## Premises and conventions

A uniform plasma slab fills $0<x<L$ between two walls. The premises are as follows.

1. The ions are at rest. The electrons have charge $-e$, mass $m$ and uniform density $n$. No static field acts on them inside the slab.
2. A wall reflects an electron specularly: $v_x$ changes sign, while $v_y$ and $v_z$ are kept.
3. The unperturbed distribution $f_0(\mathbf v)$ is an isotropic Maxwellian with temperature $T$ in energy units. Its normalised one-dimensional distribution is
$$f(v)=\frac{1}{\sqrt{2\pi}\,v_t}\,e^{-v^2/2v_t^2},\qquad v_t=\sqrt{T/m},\qquad \int_{-\infty}^{\infty}f\,dv=1 .$$
4. The inductive field points along $y$ and depends on $x$ and $t$. With peak amplitudes and the time factor $e^{-i\omega t}$, $\omega>0$,
$$E_y(x,t)=\mathrm{Re}\left[E(x)e^{-i\omega t}\right],\qquad E(x)=\sum_{j\ge 0}E_j\cos k_jx,\qquad k_j=\frac{j\pi}{L}.$$
The coefficients may be complex, and $\sum_j|E_j|$ is finite.
5. The response is linear in the field. A collision frequency $\nu>0$, independent of velocity, relaxes the perturbation. The collisionless result is the limit $\nu\to0^+$, taken after the steady state has been found.

The quantity sought is the time-averaged power $S$ that the field gives to the electrons per unit wall area.

## The kinetic equation

Write the distribution as $f_0+f_1$. To first order in the field,
$$\frac{\partial f_1}{\partial t}+v_x\frac{\partial f_1}{\partial x}+\nu f_1=\frac{e}{m}E_y\frac{\partial f_0}{\partial v_y}. \tag{1}$$

The magnetic field of the wave is absent for the following reason. Its first-order term is proportional to $(\mathbf v\times\mathbf B)\cdot\partial f_0/\partial\mathbf v$. For isotropic $f_0$ the gradient $\partial f_0/\partial\mathbf v$ is parallel to $\mathbf v$, so the product is zero.

The source in (1) integrates to zero over $v_y$, and so does the steady solution $f_1$ found below. In the steady solution the relaxation term therefore conserves the number of electrons.

## Unfolding the reflected orbits

The left side of (1) is the rate of change of $f_1$ along an unperturbed orbit, plus damping. Consider an electron that is at $x$ with velocity $v_x$ at time $t$, and follow it back by a time $\tau$. Without walls it would have been at
$$X=x-v_x\tau .$$
With specular walls its true position is found by folding the $X$ axis back into the slab at every multiple of $L$. Folding is composed of the operations $X\to-X$ and $X\to2L-X$. Each of them leaves $\cos(j\pi X/L)$ unchanged; for the second,
$$\cos\frac{j\pi(2L-X)}{L}=\cos\left(2\pi j-\frac{j\pi X}{L}\right)=\cos\frac{j\pi X}{L}.$$
The field amplitude at the true position is therefore $\sum_jE_j\cos k_jX$, evaluated at the unfolded position. The factor $\partial f_0/\partial v_y$ is also constant along the orbit, because reflection changes the sign of $v_x$ alone and $f_0$ is even in $v_x$.

Equation (1) can now be integrated along the orbit. The contribution of an initial perturbation decays as $e^{-\nu t}$. The steady solution is $f_1=\mathrm{Re}[g\,e^{-i\omega t}]$ with
$$g=\frac{e}{m}\frac{\partial f_0}{\partial v_y}\int_0^\infty d\tau\,e^{(i\omega-\nu)\tau}\sum_{j\ge0}E_j\cos\left[k_j(x-v_x\tau)\right]. \tag{2}$$
The factor $e^{i\omega\tau}$ appears because the field acted at the earlier time $t-\tau$.

## The current, harmonic by harmonic

The complex current density is $J(x)=-e\int v_y\,g\,d^3v$. Integration by parts over $v_y$ gives
$$\int\!\!\int v_y\frac{\partial f_0}{\partial v_y}\,dv_y\,dv_z=-\int\!\!\int f_0\,dv_y\,dv_z=-n f(v_x).$$
The two minus signs cancel. Writing $v$ for $v_x$,
$$J(x)=\frac{ne^2}{m}\int_{-\infty}^{\infty}dv\,f(v)\int_0^\infty d\tau\,e^{(i\omega-\nu)\tau}\sum_{j\ge0}E_j\cos\left[k_j(x-v\tau)\right].$$
The integrand is bounded in magnitude by $f(v)e^{-\nu\tau}\sum_j|E_j|$, which has a finite integral. The sum and the integrals may therefore be interchanged.

Expand the cosine:
$$\cos[k_j(x-v\tau)]=\cos k_jx\,\cos k_jv\tau+\sin k_jx\,\sin k_jv\tau .$$
The second term is odd in $v$ and vanishes on integration with the even function $f$. The first term requires the Gaussian integral
$$\int_{-\infty}^{\infty}f(v)\cos(k_jv\tau)\,dv=e^{-k_j^2v_t^2\tau^2/2}.$$
Each cosine harmonic of the field thus drives the same harmonic of the current:
$$J(x)=\sum_{j\ge0}\sigma_jE_j\cos k_jx,\qquad
\sigma_j=\frac{ne^2}{m}\int_0^\infty d\tau\,e^{(i\omega-\nu)\tau}e^{-k_j^2v_t^2\tau^2/2}. \tag{3}$$

## Absorbed power at finite collision frequency

The time average of the product of two real oscillating quantities with complex amplitudes $J$ and $E$ is $\tfrac12\mathrm{Re}(JE^*)$. Hence
$$S=\frac12\,\mathrm{Re}\int_0^LJ(x)E^*(x)\,dx .$$
The cosines are orthogonal on the slab:
$$\int_0^L\cos k_jx\,\cos k_lx\,dx=\begin{cases}L, & j=l=0,\\ L/2, & j=l\ge1,\\ 0, & j\ne l.\end{cases}$$
Insertion of (3) gives
$$S(\nu)=\frac L2|E_0|^2\,\mathrm{Re}\,\sigma_0+\frac L4\sum_{j\ge1}|E_j|^2\,\mathrm{Re}\,\sigma_j. \tag{4}$$

## The collisionless limit

For the uniform component, $k_0=0$, and (3) is an elementary integral:
$$\mathrm{Re}\,\sigma_0=\frac{ne^2}{m}\,\mathrm{Re}\,\frac{1}{\nu-i\omega}=\frac{ne^2}{m}\frac{\nu}{\nu^2+\omega^2}\longrightarrow0 . \tag{5}$$
The uniform component therefore gives no collisionless absorption.

For $j\ge1$ the Gaussian in (3) makes the integral converge at $\nu=0$ as well, and it bounds the integrand for every $\nu\ge0$. The limit may be taken under the integral sign:
$$\mathrm{Re}\,\sigma_j\longrightarrow\frac{ne^2}{m}\int_0^\infty\cos(\omega\tau)\,e^{-k_j^2v_t^2\tau^2/2}\,d\tau
=\frac{ne^2}{m}\sqrt{\frac{\pi}{2}}\,\frac{e^{-\omega^2/2k_j^2v_t^2}}{k_jv_t}.$$
Since $\sqrt{\pi/2}=\pi/\sqrt{2\pi}$, the right side contains the distribution $f$ evaluated at $v=\omega/k_j$:
$$\mathrm{Re}\,\sigma_j\longrightarrow\frac{\pi ne^2}{mk_j}\,f\!\left(\frac{\omega}{k_j}\right). \tag{6}$$

It remains to take the limit inside the series (4). Bounding the magnitudes of the cosine and of $e^{-\nu\tau}$ by 1 shows that
$$|\mathrm{Re}\,\sigma_j|\le\frac{ne^2}{m}\sqrt{\frac\pi2}\,\frac1{k_jv_t}\le\frac{ne^2}{m}\sqrt{\frac\pi2}\,\frac1{k_1v_t}\qquad(j\ge1)$$
for every $\nu$. The sum $\sum_j|E_j|^2$ is finite because $\sum_j|E_j|$ is. The series is thus dominated by a convergent one that does not depend on $\nu$, and the limit may be taken term by term. The result is

$$\boxed{S=\frac L4\sum_{j\ge1}|E_j|^2\,\frac{\pi ne^2}{mk_j}\,f\!\left(\frac{\omega}{k_j}\right),\qquad k_j=\frac{j\pi}{L}} \tag{7}$$

## Which electrons absorb

To see where in velocity space the power goes, carry out the $\tau$ integral before the velocity integral. The weight with which electrons of velocity $v$ enter $\mathrm{Re}\,\sigma_j$ is
$$\int_0^\infty e^{-\nu\tau}\cos\omega\tau\,\cos k_jv\tau\,d\tau=\frac12\left[\frac{\nu}{\nu^2+(\omega-k_jv)^2}+\frac{\nu}{\nu^2+(\omega+k_jv)^2}\right].$$
For $j\ge1$ each fraction, as a function of $v$, is a peak of half-width $\nu/k_j$ at half maximum and area $\pi/k_j$. As $\nu\to0^+$ the peaks contract to $v=\pm\omega/k_j$. The two points contribute equally because $f$ is even, and together they reproduce (6).

An electron with speed $|v|$ along $x$ completes a round trip in the time $2L/|v|$. Its angular bounce frequency is $\Omega_b=\pi|v|/L$. The condition $|v|=\omega/k_j$ is therefore
$$\omega=j\,\Omega_b .$$
Absorption occurs at the bounce resonances. Equivalently, the transit time $L/|v|$ equals $j$ half-periods of the field.

For fixed $\omega$, regard (6) as a function of a continuous wavenumber $k$. Its logarithmic derivative is
$$-\frac1k+\frac{\omega^2}{k^3v_t^2},$$
which is positive for $k<\omega/v_t$ and negative for $k>\omega/v_t$. The real part of the conductivity is largest where the resonant speed equals $v_t$. The power in a given harmonic also depends on $|E_j|^2$.

## An exponential field and the wide-gap limit

Take a prescribed field that decays from the wall at $x=0$, $E(x)=E_we^{-x/\delta}$ with real $E_w$. For $j\ge1$ its coefficients are
$$E_j=\frac2L\int_0^LE_we^{-x/\delta}\cos k_jx\,dx=a_jE_w,\qquad
a_j=\frac{2\delta}{L}\,\frac{1-(-1)^je^{-L/\delta}}{1+k_j^2\delta^2}, \tag{8}$$
and the uniform component is $E_0=E_w(\delta/L)(1-e^{-L/\delta})$. The coefficients fall as $j^{-2}$, so $\sum_j|E_j|$ is finite as required.

With $k_j=jk_1$ and $r=\omega/(k_1v_t)$, equation (7) becomes
$$S=S_*\sum_{j\ge1}\frac{a_j^2}{j}\,e^{-r^2/2j^2},\qquad
S_*=\sqrt{\frac\pi2}\,\frac{L\,ne^2E_w^2}{4mk_1v_t}. \tag{9}$$

Now let $L\to\infty$ at fixed $\delta$. The wavenumber spacing is $\Delta k=\pi/L$, and $LE_j/2$ approaches $E_w\delta/(1+k_j^2\delta^2)$. Thus (7) becomes a Riemann sum:
$$S=\frac1L\sum_{j\ge1}\left|\frac{LE_j}{2}\right|^2\mathrm{Re}\,\sigma_j\longrightarrow
\frac1\pi\int_0^\infty\frac{E_w^2\delta^2}{(1+k^2\delta^2)^2}\,\frac{ne^2}{m}\sqrt{\frac\pi2}\,\frac{e^{-\omega^2/2k^2v_t^2}}{kv_t}\,dk .$$
The sum converges to the integral because the integrand is continuous, tends to zero at $k=0$, and is bounded at large $k$ by a constant times $k^{-5}$. The substitution $y=1/(k\delta)$ gives
$$S_\infty=\frac{ne^2E_w^2\delta^2}{\sqrt{2\pi}\,mv_t}\int_0^\infty\frac{y^3e^{-(\omega\delta/v_t)^2y^2/2}}{(1+y^2)^2}\,dy. \tag{10}$$
In this limit the discrete bounce resonances have merged into a continuum.

## Numerical illustration

Consider a model argon reactor with a gap of 50 mm, driven at 13.56 MHz at a pressure of 0.2 Pa. The following parameters are assumed: electron temperature 3 eV, electron density 10¹⁷ m$^{-3}$, decay length $\delta=$ 20 mm and peak wall field $E_w=$ 100 V/m. The field profile is prescribed, so the results belong to this model.

The thermal speed is $v_t=$ 7.26 × 10⁵ m/s, and the ratio in (9) is $r=$ 1.87. The power scale is $S_*=$ 9670 W/m². The first four resonances contribute as follows.

| $j$ | resonant speed$/v_t$ | $E_j/E_w$ | contribution to $S$ (W/m²) |
|---|---|---|---|
| 1 | 1.87 | 0.336 | 191 |
| 2 | 0.933 | 0.100 | 31.5 |
| 3 | 0.622 | 0.0569 | 8.60 |
| 4 | 0.467 | 0.0280 | 1.70 |

The first twenty terms of (9) give $S=$ 234 W/m².

The omitted terms can be bounded. In (8) the numerator $1-(-1)^je^{-L/\delta}$ is at most $1+e^{-L/\delta}$, and the denominator exceeds $k_j^2\delta^2$. The exponential in (9) is at most 1, and $\sum_{j>N}j^{-5}<1/(4N^4)$. The remainder after $N$ terms is therefore below
$$S_*\left(\frac{2\delta}{L}\right)^2\frac{(1+e^{-L/\delta})^2}{4N^4(k_1\delta)^4},$$
which for $N=20$ is 0.00454 W/m².

For the same wall field and decay length, the wide-gap expression (10) gives 169 W/m². The ratio $S/S_\infty$ is 1.38, so in this model the finite slab absorbs more than the half-space.

How does the absorbed power approach the half-space value as the gap widens? The figure shows the first twenty terms of (9) against $L$, together with the separate contributions of $j=1$ and $j=2$, at fixed frequency 13.56 MHz, electron temperature 3 eV, density 10¹⁷ m$^{-3}$, decay length 20 mm and wall field 100 V/m. The power rises to a maximum carried mainly by $j=1$, dips below $S_\infty$ as that resonance fades and $j=2$ takes over, and then settles towards $S_\infty$.

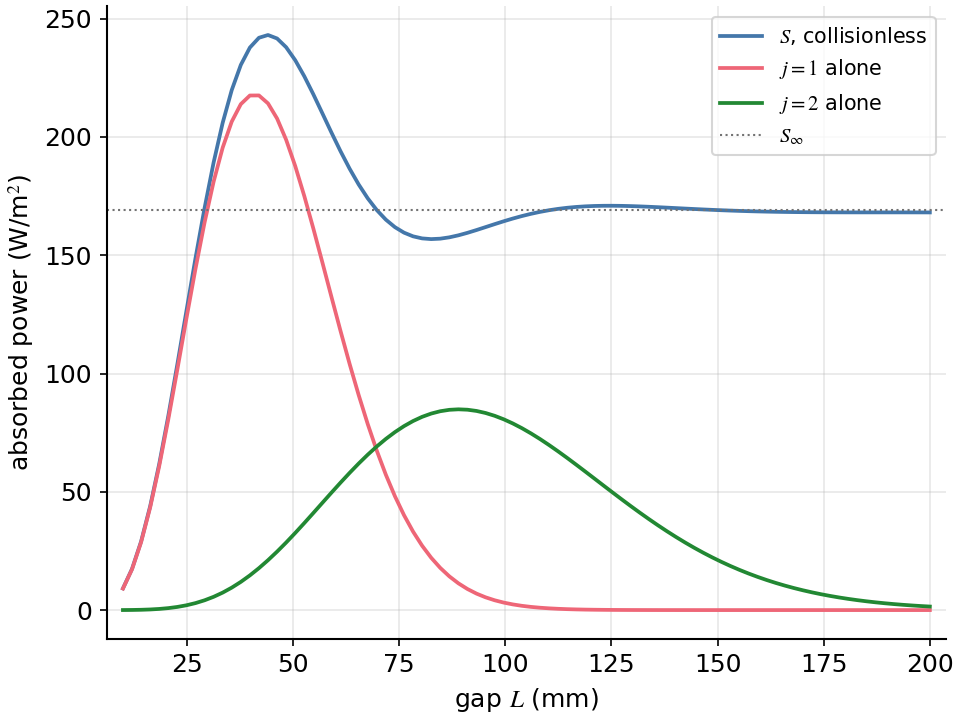

The pressure enters through collisions. Assume a gas temperature $T_g=$ 300 K and a momentum-transfer rate coefficient $K=$ 10⁻¹³ m³/s. With the ideal-gas density $p/(k_BT_g)$, the collision frequency is $\nu=Kp/(k_BT_g)=$ 4.83 × 10⁶ s$^{-1}$, and $\nu/\omega=$ 0.0567. Setting $s=k_jv_t\tau$ in (3), the part of (4) with $j\ge1$ is
$$S_*\sqrt{\frac2\pi}\sum_{j\ge1}\frac{a_j^2}{j}\int_0^\infty e^{-\nu s/(jk_1v_t)}\cos\left(\frac{rs}{j}\right)e^{-s^2/2}\,ds .$$
Its first twenty terms give 255 W/m², compared with the collisionless value 234 W/m². The uniform component, which absorbs nothing in the limit $\nu\to0^+$, adds 63.0 W/m² through (5). The total absorbed power at this collision frequency is 318 W/m².